\section{Stokes shift of a polarisable solute in a dielectric continuum}

The absorption and emission energies of a polarisable dipolar solute are derived here from one free-energy function of the solute dipole and the slow polarisation of the solvent. Their difference gives the Stokes-shift function. The same function of state fixes the relation of the Stokes shift to the Liptay--Bilot--Kawski function and to its two limits, the Lippert and Bakhshiev functions.

\subsection{Premises and conventions}

SI units are used, and $\varepsilon_0$ is the vacuum permittivity. Vectors are bold, and the square of a vector is written without bold type, as in $m^2=\mathbf m\cdot\mathbf m$. The premises are the following.

\begin{enumerate}
\item The solute is a point dipole at the centre of an otherwise empty spherical cavity of radius $a$. The radius is the same in the ground state g and in the excited state e. Solute molecules do not interact with one another.

\item In the state $i=\mathrm g,\mathrm e$ the isolated solute has the energy $E_i$, the permanent dipole $\boldsymbol\mu_i$ and an isotropic polarisability $\alpha\ge0$ that is the same in both states. The solute has a fixed orientation and no vibrational coordinates, so that in vacuum it absorbs and emits at the same energy $E_{\mathrm{eg}}=E_{\mathrm e}-E_{\mathrm g}$.

\item The solvent is a homogeneous, isotropic, linear and local dielectric that fills the space outside the cavity and interacts with the solute electrostatically. Its fast (electronic) polarisation, acting alone, gives the relative permittivity $n^2\ge1$, where $n$ is the refractive index. Its slow (orientational) polarisation raises this to the static value $\varepsilon>n^2$.

\item Transitions are vertical. The slow polarisation stays fixed, while the fast polarisation and the induced dipole of the solute are in equilibrium both before and after the transition. The photon energy is the difference between the free energies of the two states at this fixed slow polarisation.

\item Absorption starts from the slow polarisation that minimises the free energy of the ground state. Emission starts from the one that minimises the free energy of the excited state.
\end{enumerate}

Let $\mathbf m$ be the total dipole of the solute, permanent plus induced. The internal energy of the solute is
\begin{equation}
E_i(\mathbf m)=E_i+\frac{|\mathbf m-\boldsymbol\mu_i|^2}{2\alpha},
\label{eq:internal}
\end{equation}
because adding the energy $-\mathbf m\cdot\mathbf F$ in a field $\mathbf F$ and minimising over $\mathbf m$ gives $\mathbf m=\boldsymbol\mu_i+\alpha\mathbf F$, as premise~2 requires. A rigid solute is the limit $\alpha\to0$, in which $\mathbf m=\boldsymbol\mu_i$. With the polarisability volume $\alpha_{\mathrm v}=\alpha/(4\pi\varepsilon_0)$, we define the dimensionless polarisability and the change of the permanent dipole as
\begin{equation}
\kappa=\frac{2\alpha_{\mathrm v}}{a^3}=\frac{\alpha}{2\pi\varepsilon_0a^3},
\qquad
\Delta\boldsymbol\mu=\boldsymbol\mu_{\mathrm e}-\boldsymbol\mu_{\mathrm g}.
\label{eq:kappa}
\end{equation}
The two permanent dipoles need not be parallel.

\subsection{Reaction field of a dipole}

Consider a fixed dipole $\mathbf m$ in the cavity, surrounded by a medium of relative permittivity $x$, and measure the polar angle $\theta$ from $\mathbf m$. The solutions of Laplace's equation that have the symmetry of the source, contain the dipole singularity at the origin and vanish at infinity are
\begin{equation}
V_{\mathrm{in}}=\frac{m\cos\theta}{4\pi\varepsilon_0r^2}-Rr\cos\theta,
\qquad
V_{\mathrm{out}}=\frac{m'\cos\theta}{4\pi\varepsilon_0r^2}.
\label{eq:potentials}
\end{equation}
Here $R$ is the uniform reaction field that the medium produces in the cavity. Continuity of the potential and of the radial displacement at $r=a$ requires
\begin{equation}
m-4\pi\varepsilon_0a^3R=m',
\qquad
2m+4\pi\varepsilon_0a^3R=2xm'.
\label{eq:matching}
\end{equation}
The sum of these conditions gives $m'=3m/(2x+1)$, and the first of them then gives
\begin{equation}
\mathbf R=f(x)\,\mathbf m,
\qquad
f(x)=\frac{\varphi(x)}{2\pi\varepsilon_0a^3},
\qquad
\varphi(x)=\frac{x-1}{2x+1}.
\label{eq:reaction}
\end{equation}
On $f$ and $\varphi$ the subscript $0$ denotes the static value, $x=\varepsilon$, and the subscript $\infty$ the optical value, $x=n^2$. The difference of the two reaction-field factors is positive by premise~3:
\begin{equation}
\Delta f=f_0-f_\infty
=\frac{1}{2\pi\varepsilon_0a^3}\,
\frac{3(\varepsilon-n^2)}{(2\varepsilon+1)(2n^2+1)}.
\label{eq:deltaf}
\end{equation}

The solvation free energy is the reversible work done against the reaction field while the dipole is built up as $s\mathbf m$, with $s$ rising from $0$ to $1$. An increment $\mathbf m\,ds$ in the field $fs\mathbf m$ costs $-fm^2s\,ds$, so that
\begin{equation}
G_{\mathrm{solv}}=-fm^2\int_0^1s\,ds=-\tfrac12fm^2.
\label{eq:charging}
\end{equation}
This holds with $f=f_0$ when the whole solvent is in equilibrium with the dipole, and with $f=f_\infty$ when the slow polarisation is held at zero.

Two combinations recur below:
\begin{equation}
D_0=1-\alpha f_0=1-\kappa\varphi_0,
\qquad
D_\infty=1-\alpha f_\infty=1-\kappa\varphi_\infty .
\label{eq:D}
\end{equation}
As a last premise we require $D_0>0$, which implies $0<D_0\le D_\infty\le1$. Since $\varphi_0<1/2$, the requirement is met in every solvent if $\kappa\le2$.

\subsection{Free energy at fixed slow polarisation}

Let the slow polarisation be a prescribed field $\mathbf P(\mathbf r)$, and let the fast polarisation come to equilibrium. The dipole and the bound charges of $\mathbf P$ are then fixed sources in a cavity surrounded by the permittivity $n^2$. Because the medium is linear, the free energy is quadratic in these sources:
\begin{equation}
G_{\mathrm{solv}}[\mathbf m,\mathbf P]
=-\tfrac12f_\infty m^2-\mathbf m\cdot\mathbf X[\mathbf P]+U[\mathbf P].
\label{eq:functional}
\end{equation}
The first term is Eq.~\eqref{eq:charging} for $\mathbf P=0$. In the second, $\mathbf X$ is the field that the bound charges of $\mathbf P$, screened by the fast polarisation, produce at the centre of the cavity. It is linear in $\mathbf P$ and independent of $\mathbf m$, and will be called the slow field. The last term is the free energy needed to create $\mathbf P$ in the absence of the dipole, a positive quadratic functional.

A slow polarisation in equilibrium with some dipole minimises $U-\mathbf m\cdot\mathbf X$. It therefore has the least $U$ among all polarisations with the same $\mathbf X$, and by premises~4 and~5 the transitions take place at polarisations of this kind. The least value of a quadratic functional under a linear constraint is a quadratic form in the constrained quantity, and spherical symmetry reduces this form to $X^2/(2k)$ with a constant $k$.

To find $k$, put $U=X^2/(2k)$ in Eq.~\eqref{eq:functional} and minimise over $\mathbf X$ at fixed $\mathbf m$. The minimum lies at $\mathbf X=k\mathbf m$ and has the value $-\tfrac12(f_\infty+k)m^2$. It describes full equilibrium and must equal $-\tfrac12f_0m^2$, whence
\begin{equation}
k=\Delta f .
\label{eq:k}
\end{equation}

The relation $\mathbf X=\Delta f\,\mathbf m$ at equilibrium also follows directly from the bound charges. The equilibrium slow polarisation is $\mathbf P=-\varepsilon_0(\varepsilon-n^2)\nabla V_{\mathrm{out}}$, with $x=\varepsilon$ in $V_{\mathrm{out}}$. It has no divergence in the solvent and leaves on the cavity wall the charge density $-P_r=\sigma\cos\theta$. Matching potentials as in Eq.~\eqref{eq:matching}, now with the permittivity $n^2$ outside and a jump $\sigma\cos\theta$ in the radial displacement, gives the field of this charge in the cavity:
\begin{equation}
\sigma=-\frac{3(\varepsilon-n^2)\,m}{2\pi a^3(2\varepsilon+1)},
\qquad
X=-\frac{\sigma}{\varepsilon_0(2n^2+1)}=\Delta f\,m .
\label{eq:surface}
\end{equation}
The last equality is Eq.~\eqref{eq:deltaf}.

Adding the internal energy \eqref{eq:internal} to the solvation free energy gives the free energy of state $i$,
\begin{equation}
G_i(\mathbf m,\mathbf X)=E_i+\frac{|\mathbf m-\boldsymbol\mu_i|^2}{2\alpha}
-\tfrac12f_\infty m^2-\mathbf m\cdot\mathbf X+\frac{X^2}{2\Delta f}.
\label{eq:Gfull}
\end{equation}
The total reaction field at the solute is the sum of a fast and a slow part, $\mathbf R=f_\infty\mathbf m+\mathbf X$.

\subsection{Elimination of the induced dipole}

By premise~4 the dipole $\mathbf m$ minimises Eq.~\eqref{eq:Gfull} at given $\mathbf X$. The coefficient of $m^2$ is $D_\infty/(2\alpha)>0$, so the stationary point is a minimum. Setting the gradient with respect to $\mathbf m$ to zero gives $\mathbf m=\boldsymbol\mu_i+\alpha(f_\infty\mathbf m+\mathbf X)$. The dipole and the total reaction field are therefore
\begin{equation}
\mathbf m_i(\mathbf X)=\frac{\boldsymbol\mu_i+\alpha\mathbf X}{D_\infty},
\qquad
\mathbf R_i(\mathbf X)=\frac{f_\infty\boldsymbol\mu_i+\mathbf X}{D_\infty}.
\label{eq:mR}
\end{equation}
The terms of Eq.~\eqref{eq:Gfull} that contain $\mathbf m$ are $D_\infty m^2/(2\alpha)-\mathbf m\cdot(\boldsymbol\mu_i+\alpha\mathbf X)/\alpha$. At the minimum they equal $-|\boldsymbol\mu_i+\alpha\mathbf X|^2/(2\alpha D_\infty)$. Combining this with the term $\mu_i^2/(2\alpha)$ and using $D_\infty-1=-\alpha f_\infty$ gives
\begin{equation}
G_i(\mathbf X)=E_i
-\frac{f_\infty\mu_i^2+2\boldsymbol\mu_i\cdot\mathbf X+\alpha X^2}{2D_\infty}
+\frac{X^2}{2\Delta f},
\label{eq:GX}
\end{equation}
which remains finite at $\alpha=0$.

The curvature of this surface is the same in both states. Since $D_\infty-\alpha\Delta f=D_0$, it is
\begin{equation}
K=\frac{1}{\Delta f}-\frac{\alpha}{D_\infty}=\frac{D_0}{\Delta f\,D_\infty},
\label{eq:K}
\end{equation}
and the premise $D_0>0$ is the condition for the surface to have a minimum. The minimum lies where $K\mathbf X=\boldsymbol\mu_i/D_\infty$, that is, at
\begin{equation}
\mathbf X_i=\frac{\Delta f}{D_0}\,\boldsymbol\mu_i .
\label{eq:Xi}
\end{equation}
There Eq.~\eqref{eq:mR} gives $\mathbf m_i=\boldsymbol\mu_i/D_0$ and $\mathbf R_i=f_0\mathbf m_i$, in agreement with Eq.~\eqref{eq:reaction} for full equilibrium.

We now define the reaction-field factors referred to the permanent dipole,
\begin{equation}
\tilde f_0=\frac{f_0}{D_0},
\qquad
\tilde f_\infty=\frac{f_\infty}{D_\infty}.
\label{eq:ftilde}
\end{equation}
Each is the sum of a geometric series $f+\alpha f^2+\alpha^2f^3+\cdots$, in which every term is the reaction field, per unit permanent dipole, of the moment induced by the preceding term. In their difference the products $\alpha f_0f_\infty$ cancel from the numerator:
\begin{equation}
\tilde f_0-\tilde f_\infty
=\frac{f_0D_\infty-f_\infty D_0}{D_0D_\infty}
=\frac{\Delta f}{D_0D_\infty}.
\label{eq:identity}
\end{equation}
Equations \eqref{eq:K}, \eqref{eq:Xi} and \eqref{eq:identity} give $KX_i^2=(\tilde f_0-\tilde f_\infty)\mu_i^2$. Completing the square in Eq.~\eqref{eq:GX} therefore yields
\begin{equation}
G_i(\mathbf X)=E_i-\tfrac12\tilde f_0\,\mu_i^2
+\tfrac12K\,|\mathbf X-\mathbf X_i|^2 .
\label{eq:parabola}
\end{equation}
The two states are paraboloids of equal curvature with displaced minima.

\subsection{Transition energies and Stokes shift}

The vertical gap follows from Eq.~\eqref{eq:GX}. The terms in $X^2$ cancel because $\alpha$ and $a$ are the same in both states, and there remains
\begin{equation}
G_{\mathrm e}(\mathbf X)-G_{\mathrm g}(\mathbf X)
=E_{\mathrm{eg}}-\tfrac12\tilde f_\infty(\mu_{\mathrm e}^2-\mu_{\mathrm g}^2)
-\frac{\Delta\boldsymbol\mu\cdot\mathbf X}{D_\infty}.
\label{eq:gap}
\end{equation}
By premise~5, absorption takes place at $\mathbf X_{\mathrm g}$ and emission at $\mathbf X_{\mathrm e}$. With $\mathbf X_i/D_\infty=(\tilde f_0-\tilde f_\infty)\boldsymbol\mu_i$, the wavenumbers $\tilde\nu_{\mathrm a}$ of absorption and $\tilde\nu_{\mathrm f}$ of emission are given by
\begin{equation}
hc\tilde\nu_{\mathrm a}=E_{\mathrm{eg}}
-\tfrac12\tilde f_\infty(\mu_{\mathrm e}^2-\mu_{\mathrm g}^2)
-(\tilde f_0-\tilde f_\infty)\,\Delta\boldsymbol\mu\cdot\boldsymbol\mu_{\mathrm g},
\label{eq:abs}
\end{equation}
\begin{equation}
hc\tilde\nu_{\mathrm f}=E_{\mathrm{eg}}
-\tfrac12\tilde f_\infty(\mu_{\mathrm e}^2-\mu_{\mathrm g}^2)
-(\tilde f_0-\tilde f_\infty)\,\Delta\boldsymbol\mu\cdot\boldsymbol\mu_{\mathrm e},
\label{eq:em}
\end{equation}
where $h$ is the Planck constant and $c$ the speed of light. Their mean is
\begin{equation}
\tfrac12hc(\tilde\nu_{\mathrm a}+\tilde\nu_{\mathrm f})
=E_{\mathrm{eg}}-\tfrac12\tilde f_0(\mu_{\mathrm e}^2-\mu_{\mathrm g}^2),
\label{eq:mean}
\end{equation}
which is the difference between the minima of Eq.~\eqref{eq:parabola} and is independent of $n$. Their difference is the Stokes shift, expressed as an energy:
\begin{equation}
S=hc(\tilde\nu_{\mathrm a}-\tilde\nu_{\mathrm f})
=\frac{\Delta f\,|\Delta\boldsymbol\mu|^2}{(1-\alpha f_0)(1-\alpha f_\infty)}.
\label{eq:stokes}
\end{equation}
By Eqs.~\eqref{eq:K} and \eqref{eq:Xi} this equals $K|\mathbf X_{\mathrm e}-\mathbf X_{\mathrm g}|^2$. It is thus twice the reorganisation energy, the free energy released on either paraboloid as the slow field relaxes after a transition.

Separating the solute factor from a dimensionless Stokes-shift function gives
\begin{equation}
S=\frac{|\Delta\boldsymbol\mu|^2}{2\pi\varepsilon_0a^3}\,\Phi(\kappa),
\qquad
\Phi(\kappa)=\frac{\varphi_0-\varphi_\infty}{(1-\kappa\varphi_0)(1-\kappa\varphi_\infty)}.
\label{eq:Phi}
\end{equation}
This result holds under premises 1--5 with $D_0>0$. The denominator decreases as $\kappa$ grows, so at given $\Delta\boldsymbol\mu\ne0$ and $a$ the polarisability increases the Stokes shift.

\subsection{The Liptay--Bilot--Kawski function}

Three changes occur between the equilibrium ground state and the relaxed excited state. On absorption the total dipole jumps by $\delta\mathbf m$ at fixed slow field. The slow field then relaxes by $\delta\mathbf X=\mathbf X_{\mathrm e}-\mathbf X_{\mathrm g}$, and during this relaxation the total reaction field changes by $\delta\mathbf R$. Equations \eqref{eq:mR} and \eqref{eq:Xi} give
\begin{equation}
\delta\mathbf m=\frac{\Delta\boldsymbol\mu}{D_\infty},
\qquad
\delta\mathbf X=\frac{\Delta f}{D_0}\,\Delta\boldsymbol\mu,
\qquad
\delta\mathbf R=\frac{\delta\mathbf X}{D_\infty}.
\label{eq:changes}
\end{equation}
Comparison with Eq.~\eqref{eq:stokes} shows that the Stokes shift is a product of a dipole change and a field change in two equivalent ways:
\begin{equation}
S=\delta\mathbf m\cdot\delta\mathbf X=\Delta\boldsymbol\mu\cdot\delta\mathbf R .
\label{eq:pairings}
\end{equation}
The total dipole pairs with the slow field, and the permanent dipole with the total field.

The Liptay--Bilot--Kawski function is defined with the optical factor squared,
\begin{equation}
B(\kappa)=\frac{\varphi_0-\varphi_\infty}{(1-\kappa\varphi_0)(1-\kappa\varphi_\infty)^2}
=\frac{\Phi(\kappa)}{D_\infty}.
\label{eq:B}
\end{equation}
By Eq.~\eqref{eq:changes} it measures the product of the jump of the total dipole and the relaxation of the total field:
\begin{equation}
\delta\mathbf m\cdot\delta\mathbf R
=\frac{\Delta f\,|\Delta\boldsymbol\mu|^2}{(1-\alpha f_0)(1-\alpha f_\infty)^2}
=\frac{|\Delta\boldsymbol\mu|^2}{2\pi\varepsilon_0a^3}\,B(\kappa).
\label{eq:product}
\end{equation}
In terms of this function the Stokes shift is
\begin{equation}
S=\frac{|\Delta\boldsymbol\mu|^2}{2\pi\varepsilon_0a^3}\,(1-\kappa\varphi_\infty)\,B(\kappa).
\label{eq:SB}
\end{equation}

The origin of the factor $1-\kappa\varphi_\infty$ can be traced in Eq.~\eqref{eq:mR}. While the slow field relaxes, it induces the further dipole $\alpha\,\delta\mathbf X/D_\infty$. The fast reaction field of that dipole is the difference $\delta\mathbf R-\delta\mathbf X$, so that
\begin{equation}
\delta\mathbf m\cdot\delta\mathbf R-S
=\delta\mathbf m\cdot\frac{\alpha f_\infty\,\delta\mathbf X}{D_\infty}
=\frac{\alpha f_\infty}{D_\infty}\,S .
\label{eq:excess}
\end{equation}
This term does not belong to the gap. Equation \eqref{eq:Gfull} is stationary in $\mathbf m$, so the change of $\mathbf m$ with $\mathbf X$ drops out of the derivative, and $\nabla_{\mathbf X}G_i=-\mathbf m_i+\mathbf X/\Delta f$. The gradient of the gap is then $-\delta\mathbf m$, and the gap falls by $\delta\mathbf m\cdot\delta\mathbf X$ during the relaxation. The mutual amplification of the induced dipole and the fast polarisation, expressed by $1/D_\infty$, enters each form of Eq.~\eqref{eq:pairings} once and the product \eqref{eq:product} twice.

\subsection{The Lippert and Bakhshiev limits}

For a rigid solute, $\kappa=0$, both denominators equal one, and the two functions coincide with the Lippert function:
\begin{equation}
\Phi(0)=B(0)=\frac{\varepsilon-1}{2\varepsilon+1}-\frac{n^2-1}{2n^2+1}.
\label{eq:lippert}
\end{equation}

For $\kappa=2\alpha_{\mathrm v}/a^3=1$, which satisfies $D_0>0$, the definition of $\varphi$ gives
\begin{equation}
1-\varphi(x)=\frac{x+2}{2x+1},
\qquad
\frac{\varphi(x)}{1-\varphi(x)}=\frac{x-1}{x+2}.
\label{eq:kappaone}
\end{equation}
By Eq.~\eqref{eq:identity}, $\Phi(1)$ is the difference between the values of the second expression at $x=\varepsilon$ and $x=n^2$:
\begin{equation}
\Phi(1)=\frac{\varepsilon-1}{\varepsilon+2}-\frac{n^2-1}{n^2+2}.
\label{eq:Phione}
\end{equation}
Division by $D_\infty=(n^2+2)/(2n^2+1)$ turns this into the Bakhshiev function,
\begin{equation}
B(1)=\frac{2n^2+1}{n^2+2}
\left[\frac{\varepsilon-1}{\varepsilon+2}-\frac{n^2-1}{n^2+2}\right].
\label{eq:bakhshiev}
\end{equation}
At $\kappa=1$ the Stokes shift is therefore proportional to the bracket of the Bakhshiev function, with the coefficient $|\Delta\boldsymbol\mu|^2/(2\pi\varepsilon_0a^3)$.

In a series of solvents with a common refractive index, $S$ is proportional to $B(\kappa)$ as well as to $\Phi(\kappa)$, and the two slopes differ by the constant factor $D_\infty$. The choice of function thus changes the dipole that is inferred from a given shift. Define the apparent dipole changes $\Delta\mu_B$ and $\Delta\mu_L$ by replacing $\Phi(\kappa)$ in Eq.~\eqref{eq:Phi} with $B(\kappa)$ and with $\Phi(0)$, respectively, at the same $S$ and $a$. Then
\begin{equation}
\Delta\mu_B=\sqrt{D_\infty}\,|\Delta\boldsymbol\mu|,
\qquad
\Delta\mu_L=\frac{|\Delta\boldsymbol\mu|}{\sqrt{D_0D_\infty}},
\label{eq:apparent}
\end{equation}
and $0<D_0\le D_\infty\le1$ implies $\Delta\mu_B\le|\Delta\boldsymbol\mu|\le\Delta\mu_L$.

\subsection{Numerical illustration}

A model solute stands in for 1-cyanonaphthalene, and three model solvents stand in for a series of ethers. All parameters are assumed round values, and the results are those of the model, not of the real substances. The solute has assumed parallel dipoles $\mu_{\mathrm g}=4$~D and $\mu_{\mathrm e}=6$~D, an assumed cavity radius $a=0.35$~nm and an assumed $\kappa=1$, which corresponds to $\alpha_{\mathrm v}=21.4$~\AA$^3$. The solvents have the assumed common refractive index $n=1.4$ and the assumed static permittivities 3, 5 and 7.

The scale of the Stokes shift in Eq.~\eqref{eq:Phi} is
\begin{equation}
\frac{|\Delta\boldsymbol\mu|^2}{2\pi\varepsilon_0a^3hc}=939\ \mathrm{cm^{-1}},
\label{eq:scale}
\end{equation}
and $D_\infty=0.805$ in all three solvents. Table~\ref{tab:model} lists the three solvent functions, the red shifts that Eqs.~\eqref{eq:abs} and \eqref{eq:em} give relative to the vacuum wavenumber $\tilde\nu_{\mathrm{vac}}=E_{\mathrm{eg}}/(hc)$, and the Stokes shift.

\begin{table}[h]
\centering
\caption{Solvent functions and spectral shifts of the model solute. The last three columns are in $\mathrm{cm^{-1}}$.}
\label{tab:model}
\begin{tabular}{ccccccc}
\hline
$\varepsilon$ & $\Phi(0)$ & $\Phi(1)$ & $B(1)$ & $\tilde\nu_{\mathrm{vac}}-\tilde\nu_{\mathrm a}$ & $\tilde\nu_{\mathrm{vac}}-\tilde\nu_{\mathrm f}$ & $S/(hc)$\\
\hline
3 & 0.091 & 0.158 & 0.196 & 865 & 1013 & 148\\
5 & 0.169 & 0.329 & 0.409 & 1187 & 1496 & 309\\
7 & 0.205 & 0.424 & 0.527 & 1366 & 1765 & 398\\
\hline
\end{tabular}
\end{table}

In the solvent with $\varepsilon=7$, where $D_0=0.600$, the total dipole of the equilibrated ground state is 6.67~D. Absorption raises it by $\delta m=2.48$~D, and relaxation of the solvent brings it to 10~D. During the relaxation the slow field grows by $\delta X=0.955$~V/nm and the total reaction field by $\delta R=1.19$~V/nm. Both products in Eq.~\eqref{eq:pairings} give the Stokes shift of 398~$\mathrm{cm^{-1}}$, which is 2.07 times the value of 192~$\mathrm{cm^{-1}}$ for a rigid solute with the same permanent dipoles.

The product \eqref{eq:product}, which the Bakhshiev function measures, is 495~$\mathrm{cm^{-1}}$ and exceeds the Stokes shift by the factor $(2n^2+1)/(n^2+2)=1.24$. For the model's dipole change of 2~D, the Stokes shift in this solvent yields the apparent values $\Delta\mu_B=1.79$~D with the Bakhshiev function and $\Delta\mu_L=2.88$~D with the Lippert function.

The solvent functions $\Phi(\kappa)$ and $B(\kappa)$ are plotted against the dimensionless polarisability $\kappa$ at fixed $\varepsilon=7$ and $n=1.4$. Both start from the Lippert value 0.205 of the rigid solute and rise with $\kappa$, and $B$ exceeds $\Phi$ by the growing factor $1/D_\infty$. At $\kappa=1$ the upper curve passes through the Bakhshiev value 0.527, whereas the Stokes shift is set by the lower curve, with $\Phi(1)=0.424$.

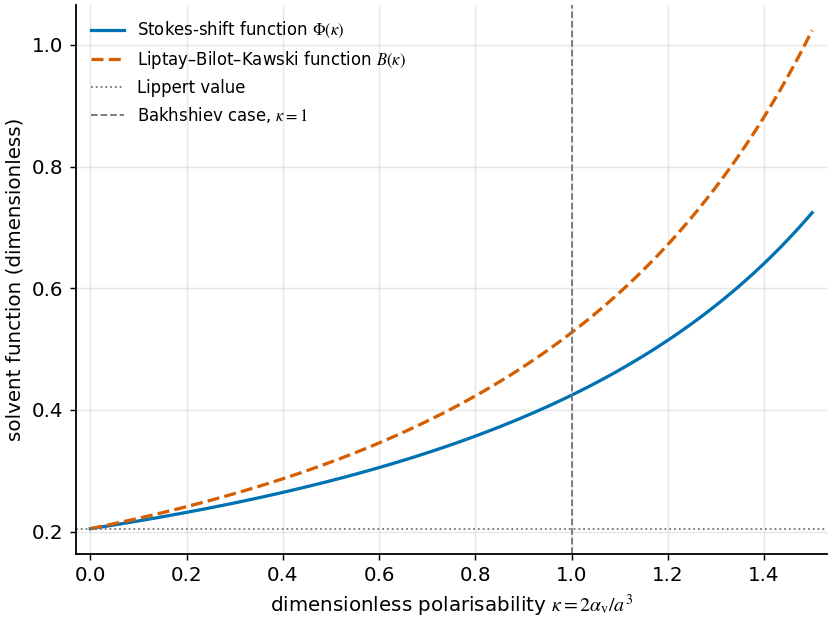

